\section*{Ruelle--Pollicott resonances and Kolmogorov--Sinai entropy of the baker map}

\subsection*{Premises and conventions}

Time $t$ is an integer that counts steps, the coordinates are dimensionless, and logarithms are natural, so entropies are in nats. Cut the unit square $0\le x,y<1$ into $r\ge2$ vertical strips, labelled $j=0,\dots,r-1$, with widths $p_j>0$ that add up to 1. Strip $j$ occupies $a_j\le x<a_{j+1}$, where $a_0=0$ and $a_{j+1}=a_j+p_j$. The baker map is
\begin{equation}
B(x,y)=\left(\frac{x-a_j}{p_j},\;a_j+p_jy\right),\qquad a_j\le x<a_{j+1}.
\label{eq:map}
\end{equation}
The two-branch map has $r=2$, $p_0=p$ and $p_1=q=1-p$. Equal widths $p_j=1/r$ make the horizontal motion the $r$-adic map, $x\mapsto rx \bmod 1$.

The map stretches strip $j$ to full width, compresses it to height $p_j$ and places it at $a_j\le y<a_{j+1}$. These images tile the square, so $B$ is invertible. Its Jacobian matrix, $\mathrm{diag}(1/p_j,\,p_j)$, has determinant 1, so $B$ preserves area. We take area as the equilibrium probability measure.

\subsection*{The projected evolution operator}

Let $\rho_t(x,y)$ be the normalized probability density of an ensemble of trajectories. Since probability and area are both conserved, the new density at a point equals the old density at its preimage:
\begin{equation}
\rho_{t+1}(x,y)=\rho_t\!\left(a_j+p_jx,\;\frac{y-a_j}{p_j}\right),\qquad a_j\le y<a_{j+1}.
\label{eq:liouville}
\end{equation}
To find the average of an observable $A(x)$ we need the marginal density $f_t(x)=\int_0^1\rho_t(x,y)\,dy$. Integrate Eq.~\eqref{eq:liouville} over each horizontal band with the substitution $y'=(y-a_j)/p_j$. Then $dy=p_j\,dy'$ and $y'$ runs from 0 to 1, so
\begin{equation}
f_{t+1}(x)=(Pf_t)(x),\qquad (Pf)(x)=\sum_j p_j\,f(a_j+p_jx).
\label{eq:P}
\end{equation}
This closed equation for the marginal defines the projected Frobenius--Perron operator $P$. For two branches it reads $(Pf)(x)=p\,f(px)+q\,f(p+qx)$. The integral of term $j$ over $0\le x\le1$ is the integral of $f$ from $a_j$ to $a_{j+1}$, so $P$ conserves $\int_0^1f\,dx$. Also $P1=1$: the uniform density is stationary.

\subsection*{Eigenvalues on polynomials}

Apply $P$ to $x^n$ and use the binomial theorem, with the convention $0^0=1$:
\begin{equation}
Px^n=\sum_{m=0}^{n}M_{mn}x^m,\qquad M_{mn}=\binom{n}{m}\sum_jp_j^{\,m+1}a_j^{\,n-m}.
\label{eq:matrix}
\end{equation}
The degree does not rise, so $M$ is triangular and its eigenvalues are its diagonal entries,
\begin{equation}
\Lambda_n=\sum_jp_j^{\,n+1},\qquad n=0,1,2,\dots
\label{eq:eigen}
\end{equation}
For two branches this gives
\begin{equation}
\Lambda_n=p^{\,n+1}+q^{\,n+1}.
\label{eq:two}
\end{equation}
Each $p_j$ lies strictly between 0 and 1, so $1=\Lambda_0>\Lambda_1>\Lambda_2>\dots>0$ and $\Lambda_n\to0$.

Write the eigenfunction as $\phi_n=\sum_{m\le n}v_mx^m$ with $v_n=1$. Comparing powers of $x$ in $P\phi_n=\Lambda_n\phi_n$ gives
\begin{equation}
(\Lambda_n-\Lambda_m)\,v_m=\sum_{l=m+1}^{n}M_{ml}\,v_l,\qquad m=n-1,\dots,0.
\label{eq:recursion}
\end{equation}
The eigenvalues are distinct, so this recursion fixes every coefficient. For two branches the first three eigenfunctions are
\begin{equation}
\phi_0=1,\qquad \phi_1=x-\tfrac12,\qquad \phi_2=x^2-2qx+q-\tfrac13 .
\end{equation}
Conservation of the integral requires $(1-\Lambda_n)\int_0^1\phi_n\,dx=0$. Hence each $\phi_n$ with $n\ge1$ has zero integral: it redistributes probability without adding any.

\subsection*{Smooth densities and the resonances}

Suppose that $f$ has $k\ge1$ continuous derivatives on the closed interval $[0,1]$, and let $\|f\|$ be the maximum of $|f|$ there. Each differentiation of Eq.~\eqref{eq:P} brings out one more factor $p_j$:
\begin{equation}
(Pf)^{(k)}(x)=\sum_jp_j^{\,k+1}f^{(k)}(a_j+p_jx),\qquad
\|(Pf)^{(k)}\|\le\Lambda_k\|f^{(k)}\|.
\label{eq:bound}
\end{equation}
Let $f$ be infinitely differentiable with $Pf=zf$ and $z\ne0$, and choose $k$ so that $\Lambda_k<|z|$. Equation~\eqref{eq:bound} gives $|z|\,\|f^{(k)}\|\le\Lambda_k\|f^{(k)}\|$, which forces $f^{(k)}=0$. Thus $f$ is a polynomial, and Eq.~\eqref{eq:eigen} lists all nonzero eigenvalues of $P$ on infinitely differentiable functions.

Now follow an initial density $f_0$ with $k$ continuous derivatives. Split $f_t$ into its Taylor polynomial of degree $k-1$ about $x=0$, written in the basis $\phi_n$, and a remainder $g_t$:
\begin{equation}
f_t=\sum_{n=0}^{k-1}b_n(t)\,\phi_n+g_t .
\label{eq:split}
\end{equation}
The derivatives of $g_t$ of order below $k$ vanish at $x=0$, and $g_t^{(k)}=f_t^{(k)}$. Taylor's theorem and $t$ applications of Eq.~\eqref{eq:bound} therefore give
\begin{equation}
\|g_t^{(m)}\|\le\frac{\Lambda_k^t\,\|f_0^{(k)}\|}{(k-m)!},\qquad 0\le m\le k.
\label{eq:remainder}
\end{equation}
Applying $P$ to Eq.~\eqref{eq:split} yields
\begin{equation}
b_n(t+1)=\Lambda_nb_n(t)+d_n(t),
\end{equation}
where $d_n(t)$ is the coefficient of $\phi_n$ in the Taylor polynomial of $Pg_t$. This coefficient is a fixed linear combination of the values $g_t^{(m)}(a_j)$ with $m<k$. By Eq.~\eqref{eq:remainder}, $|d_n(t)|\le K\Lambda_k^t$ with a constant $K$ independent of $t$. Iteration gives
\begin{equation}
b_n(t)=\Lambda_n^t\left[b_n(0)+\sum_{u=0}^{t-1}\frac{d_n(u)}{\Lambda_n^{u+1}}\right].
\end{equation}
Because $\Lambda_k<\Lambda_n$, the bracket converges to a limit $c_n$, and a geometric series bounds its tail:
\begin{equation}
|b_n(t)-c_n\Lambda_n^t|\le K\Lambda_n^t\sum_{u=t}^{\infty}\frac{\Lambda_k^u}{\Lambda_n^{u+1}}
=\frac{K\Lambda_k^t}{\Lambda_n-\Lambda_k}.
\end{equation}
Insert this in Eq.~\eqref{eq:split}. Integrating over $x$ and letting $t\to\infty$ shows that $c_0=1$, so, uniformly in $x$,
\begin{equation}
f_t(x)=1+\sum_{n=1}^{k-1}c_n\Lambda_n^t\,\phi_n(x)+O(\Lambda_k^t).
\label{eq:expansion}
\end{equation}
The marginal thus relaxes to equilibrium, although the invertible map merely rearranges the values of $\rho_t$ and keeps $\iint\rho_t^2\,dx\,dy$ constant.

For a bounded observable $A(x)$, put $\langle A\rangle_t=\int_0^1Af_t\,dx$ and $A_n=\int_0^1A\phi_n\,dx$. The $z$-transform of its average, defined for $|z|>1$, follows from Eq.~\eqref{eq:expansion} by summing geometric series:
\begin{equation}
\sum_{t=0}^{\infty}\langle A\rangle_t\,z^{-t}=\sum_{n=0}^{k-1}\frac{c_nA_n\,z}{z-\Lambda_n}+W(z),
\end{equation}
where $W$ is analytic for $|z|>\Lambda_k$. The poles of this continued transform are the Ruelle--Pollicott resonances. They lie at $z=\Lambda_n$, with decay rates $\gamma_n=-\ln\Lambda_n$ per step. The map fixes their positions, while the initial density and the observable fix their weights $c_nA_n$, which may vanish.

\subsection*{Lyapunov exponent}

Let $j_t$ label the strip that a trajectory occupies at time $t$, and define $\psi_j(u)=a_j+p_ju$. Equation~\eqref{eq:map} says that $x_t=\psi_{j_t}(x_{t+1})$ and $y_{t+1}=\psi_{j_t}(y_t)$. The starting points with prescribed labels $j_0,\dots,j_{t-1}$ therefore have $x_0$ in the image of $[0,1)$ under $\psi_{j_0}\circ\dots\circ\psi_{j_{t-1}}$, with $y_0$ free. They fill a strip of area
\begin{equation}
w(j_0,\dots,j_{t-1})=p_{j_0}p_{j_1}\cdots p_{j_{t-1}} .
\label{eq:word}
\end{equation}
In equilibrium the labels are consequently independent random variables, each with probabilities $p_j$.

Each step multiplies an infinitesimal horizontal separation by $1/p_{j_t}$. The positive Lyapunov exponent is the mean logarithmic growth per step. By the strong law of large numbers, for all starting points outside a set of zero area,
\begin{equation}
\lambda_+=\lim_{t\to\infty}\frac1t\sum_{u=0}^{t-1}\ln\frac1{p_{j_u}}=-\sum_jp_j\ln p_j .
\label{eq:lyapunov}
\end{equation}
Vertical separations are multiplied by $p_{j_t}$, so the other exponent is $\lambda_-=-\lambda_+$.

\subsection*{Kolmogorov--Sinai entropy}

Divide the square into finitely many cells, and let $H_t$ be the Shannon entropy of the sequence of cells visited in $t$ steps in equilibrium. The Kolmogorov--Sinai entropy $h_{\mathrm{KS}}$ is the supremum of $\lim_{t\to\infty}H_t/t$ over such partitions. By the Kolmogorov--Sinai theorem, a generating partition attains this supremum. For an invertible map, a partition is generating if the past and future cell labels together determine the point.

The $r$ vertical strips meet this condition. With $p_{\max}<1$ the largest width, the labels $j_0,\dots,j_{t-1}$ fix $x_0$ to within $p_{\max}^t$. The labels $j_{-1},\dots,j_{-t}$ fix $y_0$ to within the same length, which tends to zero. The logarithm of Eq.~\eqref{eq:word} is a sum of $t$ terms with equal averages, so the sum over all label sequences is
\begin{equation}
H_t=-\sum w\ln w=-t\sum_jp_j\ln p_j .
\end{equation}
Dividing by $t$ and comparing with Eq.~\eqref{eq:lyapunov} gives $h_{\mathrm{KS}}=\lambda_+$ for any widths. For two branches,
\begin{equation}
h_{\mathrm{KS}}=\lambda_+=-p\ln p-q\ln q .
\label{eq:ks}
\end{equation}

The entropy bounds the decay rates. Jensen's inequality for the convex exponential function gives
\begin{equation}
\Lambda_n=\sum_jp_j\,e^{\,n\ln p_j}\ge e^{-nh_{\mathrm{KS}}},
\qquad\text{so}\qquad\gamma_n\le n\,h_{\mathrm{KS}} .
\end{equation}
The convexity is strict, so for $n\ge1$ equality holds precisely when all widths are equal.

The plot below shows $h_{\mathrm{KS}}$ and the scaled decay rates $\gamma_n/n=-\ln(p^{\,n+1}+q^{\,n+1})/n$ for $n=1,2,3$ as functions of the width $p$ in the two-branch map. All four curves touch at $p=1/2$, where they reach their maximum $\ln2=0.693$. For unequal widths the scaled rates lie below the entropy, the more so the higher $n$, and every curve falls to zero as one strip takes over the whole square.

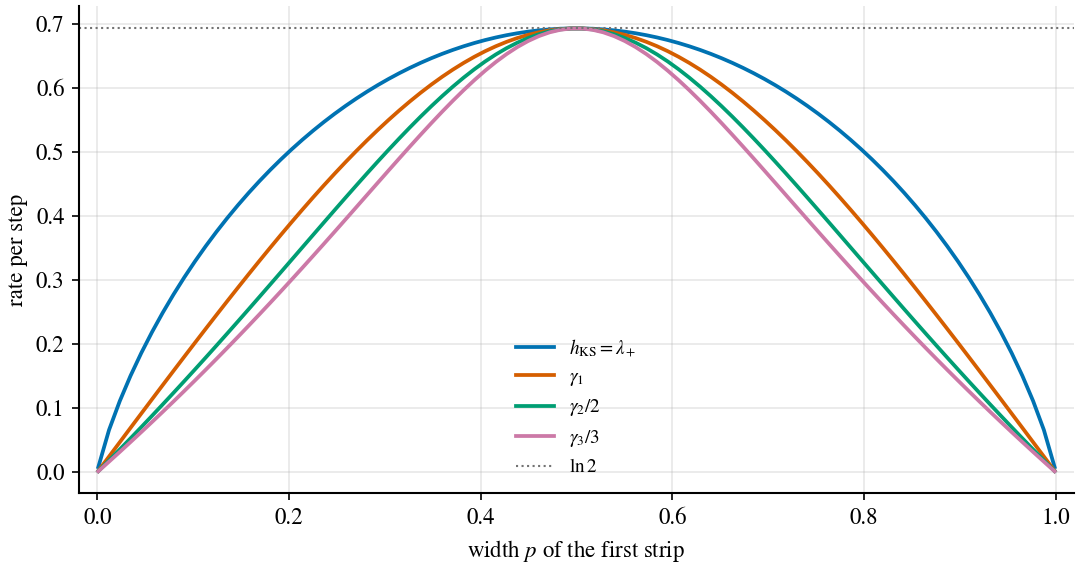

\subsection*{Equal widths: the $r$-adic map}

Setting $p_j=1/r$ in Eqs.~\eqref{eq:eigen} and \eqref{eq:lyapunov} gives
\begin{equation}
\Lambda_n=r^{-n},\qquad h_{\mathrm{KS}}=\lambda_+=\ln r,\qquad\gamma_n=n\ln r .
\label{eq:radic}
\end{equation}
To find the eigenfunctions, take the generating function that defines the Bernoulli polynomials $B_n(x)$:
\begin{equation}
G(x,s)=\frac{s\,e^{sx}}{e^s-1}=\sum_{n=0}^{\infty}B_n(x)\frac{s^n}{n!},\qquad|s|<2\pi .
\label{eq:generating}
\end{equation}
With $a_j=j/r$, Eq.~\eqref{eq:P} contains a finite geometric sum, $\sum_je^{sj/r}=(e^s-1)/(e^{s/r}-1)$. Hence
\begin{equation}
PG(x,s)=\frac{s\,e^{sx/r}}{r\,(e^s-1)}\sum_{j=0}^{r-1}e^{sj/r}=G(x,s/r).
\label{eq:scaling}
\end{equation}
Comparing powers of $s$ gives $PB_n=r^{-n}B_n$. Each $B_n$ has leading coefficient 1, so $\phi_n=B_n$. In particular, the two-branch map with $p=1/2$ has eigenvalues $2^{-n}$ and the Bernoulli polynomials as eigenfunctions. Expanding Eq.~\eqref{eq:generating} gives
\begin{equation}
B_1=x-\tfrac12,\qquad B_2=x^2-x+\tfrac16,\qquad B_3=x^3-\tfrac32x^2+\tfrac12x .
\end{equation}

\subsection*{Numerical illustration}

Take as a model system an ideal, noiseless cyclic analog-to-digital converter. It holds a voltage $x$, measured in units of full scale. In each clock period $\tau$ it emits the digit $j=\lfloor rx\rfloor$ and replaces $x$ by the residue $rx-j$, so the residue follows the $r$-adic map. Assume a gain $r=4$, a period $\tau=10$ ns and an input density $f_0=G(x,s)$ with an assumed slope parameter $s=2$. This density is positive and integrates to 1.

By Eq.~\eqref{eq:radic}, the first three decaying resonances of the model are $\Lambda_1=0.25$, $\Lambda_2=0.0625$ and $\Lambda_3=0.015625$. The slowest has the decay time $\tau/\gamma_1=7.21$ ns. The entropy is $h_{\mathrm{KS}}=1.386$ nats per step, so in equilibrium the digit stream carries $h_{\mathrm{KS}}/\ln2=2$ bits per clock period.

Equation~\eqref{eq:scaling} gives the residue density after $t$ periods as $f_t=G(x,s_t)$, with $s_t=s\,r^{-t}$. Integration by parts gives the offset of the mean residue from mid-scale:
\begin{equation}
\delta_t=\int_0^1\left(x-\tfrac12\right)f_t\,dx=\frac12\coth\frac{s_t}{2}-\frac1{s_t}.
\label{eq:offset}
\end{equation}
In the resonance expansion, Eq.~\eqref{eq:generating} supplies $c_n=s^n/n!$. The observable $A=x-\tfrac12$ has $A_1=1/12$ and $A_3=-1/120$. The even orders drop out because Eq.~\eqref{eq:offset} is odd in $s_t$, leaving
\begin{equation}
\delta_t=\frac{s}{12}\,\Lambda_1^t-\frac{s^3}{720}\,\Lambda_3^t+O(\Lambda_5^t).
\label{eq:series}
\end{equation}
The table compares Eq.~\eqref{eq:offset} with the first term and with both terms of Eq.~\eqref{eq:series}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ & $\delta_t$ & first term & both terms & $\delta_{t+1}/\delta_t$\\
\hline
0 & 0.156518 & 0.166667 & 0.155556 & 0.26511\\
1 & 0.041494 & 0.041667 & 0.041493 & 0.25097\\
2 & 0.010414 & 0.010417 & 0.010414 & 0.25006\\
3 & 0.002604 & 0.002604 & 0.002604 & 0.25000\\
\hline
\end{tabular}
\end{center}

The ratio of successive offsets approaches the leading decaying resonance, $\Lambda_1=e^{-h_{\mathrm{KS}}}=0.25$.